SCALE LENGTH OF A RECTANGULAR BODY GATED ON FOUR OR THREE SIDES

1. Premises and conventions

Axes: x runs across the width, 0 ≤ x ≤ W; y runs up the height, 0 ≤ y ≤ H; z runs from the source end, z = 0, to the drain end, z = L. The electrostatic potential is ψ(x, y, z). Subscripts x, y, z on a potential denote partial derivatives.

(a) The body has one uniform, isotropic permittivity ε.
(b) The charge density ρ(x, y) is fixed and bounded. It depends neither on z nor on the terminal voltages. Mobile charge is left out of Poisson's equation, which is the subthreshold premise.
(c) The gate insulator has zero thickness, so no voltage drops across it. Every gated face has the same constant potential ψ_G.
(d) An ungated bottom face has zero normal field: ψ_y = 0 at y = 0.
(e) The end planes are equipotentials: ψ = ψ_S at z = 0 and ψ = ψ_S + V_D at z = L.

Two bodies are treated:

Gate-all-around: the faces x = 0, x = W, y = 0 and y = H are gated.
Tri-gate: the faces x = 0, x = W and y = H are gated; y = 0 obeys (d).

Definition: the disturbance that the two ends send into the body is a sum of modes, each built from exp(+z/λ_mn) and exp(−z/λ_mn). The scale length λ is the largest of the λ_mn.

2. Splitting off the long-channel potential

Let U(x, y) be the solution of the cross-section problem

U_xx + U_yy = −ρ/ε,

with U = ψ_G on gated faces and, for the tri-gate, U_y = 0 at y = 0. Write ψ = U + φ. Poisson's equation for ψ is

ψ_xx + ψ_yy + ψ_zz = −ρ/ε.

Subtracting the equation for U, which has no z dependence, leaves

φ_xx + φ_yy + φ_zz = 0.   (1)

The boundary conditions subtract in the same way:

φ = 0 on gated faces,
φ_y = 0 on a zero-field bottom,
φ = ψ_S − U at z = 0,
φ = ψ_S + V_D − U at z = L.

Consequence: ρ and ε enter φ through its end values alone. The decay lengths follow from (1) and the side conditions, hence from geometry.

3. Modes across the width

Both bodies have gates at x = 0 and x = W. Solve

X″ = −p²X, X(0) = X(W) = 0.

The general solution for p > 0 is A cos(px) + B sin(px). The condition at x = 0 gives A = 0. The condition at x = W then gives sin(pW) = 0 for a nonzero mode. Hence

X_m = sin(p_m x), p_m = mπ/W, m = 1, 2, 3, …

4. Modes over the height

Solve Y″ = −q²Y, with general solution C cos(qy) + D sin(qy) for q > 0.

Gate-all-around: Y(0) = 0 gives C = 0, and Y(H) = 0 gives sin(qH) = 0. Hence

Y_n = sin(q_n y), q_n = nπ/H, n = 1, 2, 3, …

Tri-gate: Y′(0) = qD = 0 gives D = 0, and Y(H) = 0 gives cos(qH) = 0. Hence

Y_n = cos(q_n y), q_n = (2n − 1)π/(2H), n = 1, 2, 3, …

In each case the modes are orthogonal, with ∫X_m² dx = W/2 and ∫Y_n² dy = H/2. By the Sturm–Liouville theorem each set is complete on its interval, so the products X_m Y_n are complete on the rectangle.

5. Dependence along the channel

Project φ on one product:

φ_mn(z) = (4/(WH)) ∫∫ φ X_m Y_n dx dy.

Differentiate twice and insert (1):

φ_mn″ = −(4/(WH)) ∫∫ (φ_xx + φ_yy) X_m Y_n dx dy.

Integrate by parts twice in x and twice in y. The boundary terms contain φ_x X_m − φ X_m′ and φ_y Y_n − φ Y_n′. On a gated face φ and the mode both vanish; on a zero-field face both normal derivatives vanish. All boundary terms are therefore zero, and the derivatives move onto the modes:

X_m″ Y_n + X_m Y_n″ = −(p_m² + q_n²) X_m Y_n.

The two minus signs cancel:

φ_mn″ = (p_m² + q_n²) φ_mn.

Its solutions are combinations of exp(±z/λ_mn), with

1/λ_mn² = p_m² + q_n².   (2)

6. The scale lengths

Both p_m and q_n increase with their index, so λ_mn is largest for m = n = 1.

Gate-all-around, p₁ = π/W and q₁ = π/H:

1/λ² = (π/W)² + (π/H)².   (3)

Tri-gate with zero-field bottom, p₁ = π/W and q₁ = π/(2H):

1/λ² = (π/W)² + (π/(2H))².   (4)

Equation (4) is (3) with H replaced by 2H. The mirror construction gives the reason. Reflect the tri-gate body in its bottom plane and continue φ as an even function of y. The result is a body of height 2H with gates on all four sides. Its lowest height mode, measured from the middle, is cos(πy/(2H)). This mode is even, has zero slope at y = 0 and therefore belongs to the original tri-gate problem too.

Dividing (3) by (4) and taking the root gives, at equal W and H,

λ(tri-gate)/λ(gate-all-around) = 2 √[(W² + H²)/(W² + 4H²)].   (5)

The quantity under the root lies between 1/4 and 1, so the ratio lies between 1 and 2. For H → ∞ at fixed W it tends to 1: both scale lengths become W/π. For W → ∞ at fixed H it tends to 2: the scale lengths become 2H/π and H/π.

The comparison of (3) with (4) at equal W and H is plotted here as the two scale lengths against the height H, with the width held at W = 20 nm. The tri-gate scale length is the larger at every height shown, and both curves rise towards the common limit W/π as the body becomes taller.

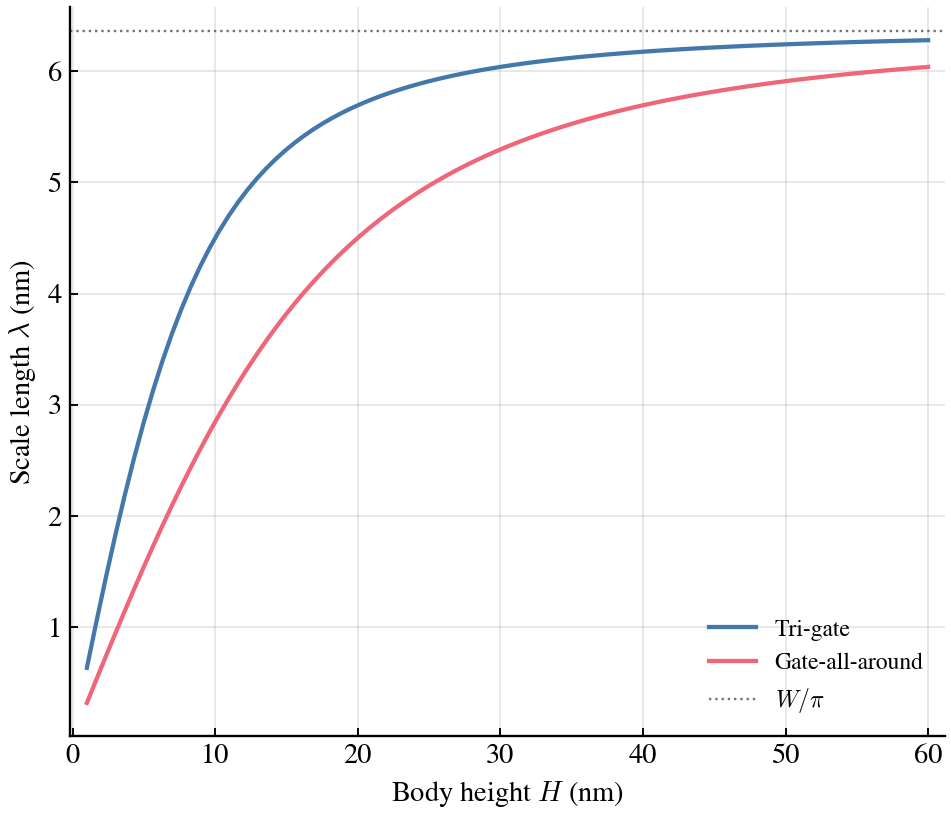

7. From scale length to drain influence

Take the tri-gate body and define the drain response

g = ∂ψ/∂V_D at fixed ψ_S and ψ_G.

U does not depend on V_D, so g = ∂φ/∂V_D. Thus g obeys (1) and the side conditions of φ, with g = 0 at z = 0 and g = 1 at z = L.

Expand the end value 1 in the modes. The width coefficient is

(2/W) ∫ sin(mπx/W) dx = 2[1 − cos(mπ)]/(mπ),

which is 4/(mπ) for odd m and zero for even m. The height coefficient is

(2/H) ∫ cos(q_n y) dy = 2 sin(q_n H)/(q_n H) = 4(−1)^(n−1)/[(2n − 1)π].

The z factor that is 0 at the source and 1 at the drain is sinh(z/λ_mn)/sinh(L/λ_mn).

Evaluate at x = W/2, y = 0, z = L/2: the middle of the bottom face. Put m = 2j − 1. Then X_m = (−1)^(j−1) and Y_n = 1. With sinh(2s) = 2 sinh(s) cosh(s), the z factor becomes 1/[2 cosh(L/(2λ))]. Therefore

g = Σ_j Σ_n 8(−1)^(j+n) / [π²(2j − 1)(2n − 1) cosh(L/(2Λ_jn))],   (6)

1/Λ_jn² = [(2j − 1)π/W]² + [(2n − 1)π/(2H)]², with j, n = 1, 2, 3, …

The first term has Λ₁₁ = λ from (4):

g₁ = 8/[π² cosh(L/(2λ))].   (7)

Check of (6): let L = W = 2H. The mirrored body is then a cube, and the evaluation point is its centre. Raising all six faces to 1 raises the centre to 1. By symmetry the six faces contribute equally, so one face gives g = 1/6. The double sum (6) reproduces this value.

Long-channel limit: every other term of (6), divided by the first, contains cosh(L/(2λ))/cosh(L/(2Λ_jn)) with Λ_jn < λ. This ratio decreases with L and tends to zero. Its values at any starting length L₀ > 0 give an absolutely convergent bound for all L ≥ L₀, so the limit can be taken term by term. Since exp(s)/cosh(s) → 2 for s → ∞,

g exp(L/(2λ)) → 16/π² for L → ∞ at fixed W and H.   (8)

The drain influence at this point thus falls as exp(−L/(2λ)), and λ from (4) sets its rate.

8. Numerical illustration: a low InGaAs tri-gate fin

The fin is modelled by premises (a) to (e), with W = 20 nm, H = 10 nm and a chosen channel length L = 30 nm. The permittivity of InGaAs is not needed, because it cancels from (4) and (6).

Height term: the zero-field bottom makes the effective height 2H = 20 nm, equal to W. The width and height terms in (4) are therefore equal, and

λ = W/(π√2) = 4.50 nm.

The same cross-section with a fourth gate at the bottom has, from (3),

λ = 2.85 nm.

The ratio is 1.58, in agreement with (5). To keep the same L/λ, the tri-gate channel must be longer than the gate-all-around channel by this factor.

For the tri-gate fin at the chosen length:

L/λ = 6.66
first term (7): g₁ = 0.0578
double sum (6): g = 0.0572

The first term exceeds the sum by 1.1 %. In this model, a drain voltage increase of 1 V raises the potential at the middle of the bottom face by 57.2 mV.